\section*{Vacancy formation and divacancy binding from broken bonds}

\subsection*{Result and conventions}

Take a diamond-structure crystal in which every nearest-neighbour bond costs $E_b>0$ to break and no other interaction counts. Without relaxation, the vacancy formation energy and the divacancy binding energy are
\begin{equation}
E_f = 2E_b, \qquad B = E_b .
\end{equation}
A positive $B$ means that two adjacent vacancies have a lower energy than two separated ones. The atoms removed go to surface kinks. A kink is a site where an arriving atom makes two of its four bonds; it covers two dangling bonds and exposes two new ones, so the surface keeps its number of dangling bonds.

\subsection*{Counting bonds}

Remove $n$ atoms from the interior such that $p$ pairs of the empty sites are nearest neighbours. Each atom had four bonds, and the $p$ bonds between removed atoms would be counted twice, so $4n-p$ bonds break. The kinks return $2n$ bonds. The cost is
\begin{equation}
E(n,p) = (2n-p)\,E_b .
\end{equation}
One vacancy costs $E(1,0)=2E_b$. This equals the cohesive energy per atom, because each atom has four bonds and shares each with one neighbour. A divacancy costs $E(2,1)=3E_b$, hence $B=2\cdot 2E_b-3E_b=E_b$.

\subsection*{Adding relaxation}

Let relaxation lower the vacancy energy by $R_1$ and the divacancy energy by $R_2$. Then
\begin{equation}
E_f=2E_b-R_1, \qquad B=E_b-2R_1+R_2 .
\end{equation}
A relaxed formation energy fixes $R_1$ but not $B$. A further premise closes the model: each dangling bond gains the same energy $w$. The empty sites face $4n-2p$ dangling bonds, so
\begin{equation}
E(n,p)=(2n-p)E_b-(4n-2p)w=(2n-p)\,\varepsilon, \qquad \varepsilon=E_b-2w .
\end{equation}
Relaxation of this kind replaces $E_b$ by $\varepsilon$ and keeps the ratio $E_f/B=2$.

\subsection*{Dimensional analysis}

The parameters are $E_b$, $w$, the thermal energy $kT$ and the fraction $v$ of lattice sites that are vacant. Three carry the dimension of energy, which leaves three groups: $w/E_b$, $kT/E_b$ and $v$. Since $E_b$ and $w$ enter through $\varepsilon$ alone, two groups suffice: $X=\varepsilon/kT$ and $v$.

Let $c_1$ and $c_2$ be the numbers of single vacancies and divacancies per lattice site. Assume ideal dilute mixing, no vibrational or electronic entropy, and no larger clusters. There are two bonds per site, and each is a possible divacancy position. The free energy per site is
\begin{equation}
g=2\varepsilon c_1+3\varepsilon c_2+kT\left[c_1(\ln c_1-1)+c_2\left(\ln\frac{c_2}{2}-1\right)\right].
\end{equation}
Minimising $g$ at fixed $v=c_1+2c_2$ gives $\partial g/\partial c_2=2\,\partial g/\partial c_1$, and therefore
\begin{equation}
c_2=2c_1^2e^{X}.
\end{equation}
Inserting this into $v=c_1+2c_2$ gives a quadratic equation for $c_1$. Its positive root, divided by $v$, depends on one combination of the two groups:
\begin{equation}
\frac{c_1}{v}=f(s)=\frac{\sqrt{1+8s}-1}{4s}, \qquad s=2v\,e^{X}.
\end{equation}

\subsection*{Regimes and crossovers}

\paragraph{Vacancy fraction at fixed temperature.} Expanding the square root for small and large $s$ gives
\begin{equation}
f=1-2s+O(s^2)\quad(s\ll1), \qquad
f=\frac{1}{\sqrt{2s}}-\frac{1}{4s}+O(s^{-3/2})\quad(s\gg1).
\end{equation}
Half of the vacancies are paired at $s=1$, that is, at
\begin{equation}
v^*=\tfrac12 e^{-X}.
\end{equation}

The pairs-only premise needs care here. A trivacancy has energy $4\varepsilon$ and six positions per site (two of the four neighbours of its central site). If such clusters could form, the same equilibrium argument would give $c_3=6c_1^3e^{2X}$. Evaluated with the pairs-only concentration $c_1=vf(s)$, their ratio to the divacancies is
\begin{equation}
\frac{c_3}{c_2}=3c_1e^{X}=\tfrac32\,s f(s).
\end{equation}
With this $c_1$, the ratio is small for $s\ll1$ and reaches $3/4$ at $s=1$. At and above the crossover, the absence of larger clusters is thus a constraint imposed on the model, not a consequence of its energies.

\paragraph{Temperature at fixed vacancy fraction.} For $kT\gg\varepsilon$ and $v\ll1$, the paired fraction tends to $4v(1+\varepsilon/kT)$: chance encounters on four neighbour sites, plus the first effect of binding. For low temperature, $f\to e^{-\varepsilon/2kT}/(2\sqrt v)$, so the activation energy of the isolated fraction is $\varepsilon/2$. The crossover lies at
\begin{equation}
T^*=\frac{\varepsilon}{kL}, \qquad L=\ln\frac{1}{2v}.
\end{equation}
It is proportional to $\varepsilon$ and inversely proportional to $L$. Multiplying $v$ by $b$, with $|\ln b|\ll L$, changes $T^*$ to $T^*(1+\ln b/L)$ in first order.

\paragraph{Equilibrium with kinks.} If kinks exchange vacancies with the interior, $v$ is no longer free. The condition $\partial g/\partial c_1=0$ gives $c_1=e^{-2X}$ and $c_2=2e^{-3X}$, hence
\begin{equation}
v_{\mathrm{eq}}=e^{-2X}\left(1+4e^{-X}+\dots\right)\quad(X\gg1).
\end{equation}
Small $X$ violates the dilute premise, since $c_1$ then approaches 1.

\paragraph{Bond energy and relaxation.} For $E_b\gg w$, the relative correction to both $E_f$ and $B$ is $-2w/E_b$. Both energies vanish at $E_b=2w$, which bounds the model from below. Populations respond on a finer scale: at kink equilibrium, relaxation multiplies $c_1$ by $e^{4w/kT}$. This is $1+4w/kT$ in first order for $w\ll kT/4$ and exponentially large for $w\gg kT/4$. The crossover $w=kT/4$ is set by temperature, not by bond strength.

\subsection*{Numbers for a silicon model}

Use an assumed bond energy $E_b=$ 2.3 eV and set the relaxed formation energy to 3.6 eV. The unrelaxed estimate is 4.60 eV, higher by 1 eV. Equal relaxation per dangling bond then requires
\begin{equation}
w=\frac{2E_b-E_f}{4},
\end{equation}
which is 0.250 eV. Choose an anneal at 1300 K with 10 vacancies per $10^9$ sites. The scale $kT/4$ is 0.0280 eV, smaller than $w$, so relaxation acts exponentially on the equilibrium population.

\begin{center}
\begin{tabular}{lcc}
Quantity & Unrelaxed & Relaxed \\
\hline
Formation energy (eV) & 4.60 & 3.60 \\
Binding energy (eV) & 2.3 & 1.80 \\
$-\log_{10}c_1$ at kink equilibrium & 17.8 & 14.0 \\
$v^*$ per $10^9$ sites & 0.606 & 52.6 \\
$s$ & 16.5 & 0.190 \\
Isolated fraction $f(s)$ & 0.160 & 0.773 \\
$T^*$ (K) & 1506 & 1178 \\
\end{tabular}
\end{center}

The two columns lie on opposite sides of $s=1$. With the unrelaxed energies most vacancies are paired at the anneal temperature; with the relaxed energies most are isolated. These are results of the pairs-only model with the assumed $E_b$. The relaxed binding energy has a simpler dependence: eliminating $w$ gives
\begin{equation}
B=\varepsilon=\frac{E_f}{2},
\end{equation}
so it follows from the relaxed formation energy and the equal-relaxation premise, whatever value is assumed for $E_b$.

Relaxation shifts the rise of the isolated fraction $f(s)$ to lower temperature: the curve crosses one half at 1178 K with the relaxed energies and at 1506 K with the unrelaxed ones. Both curves are plotted against $T$ for the silicon model, with the vacancy fraction held at 10 per $10^9$ sites. The anneal temperature of 1300 K lies between the two crossings, so there the two sets of energies give opposite majorities.

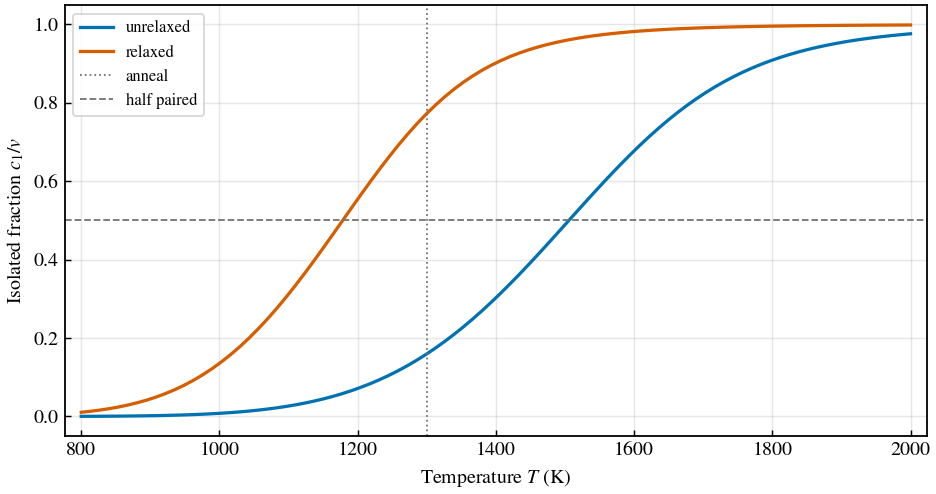

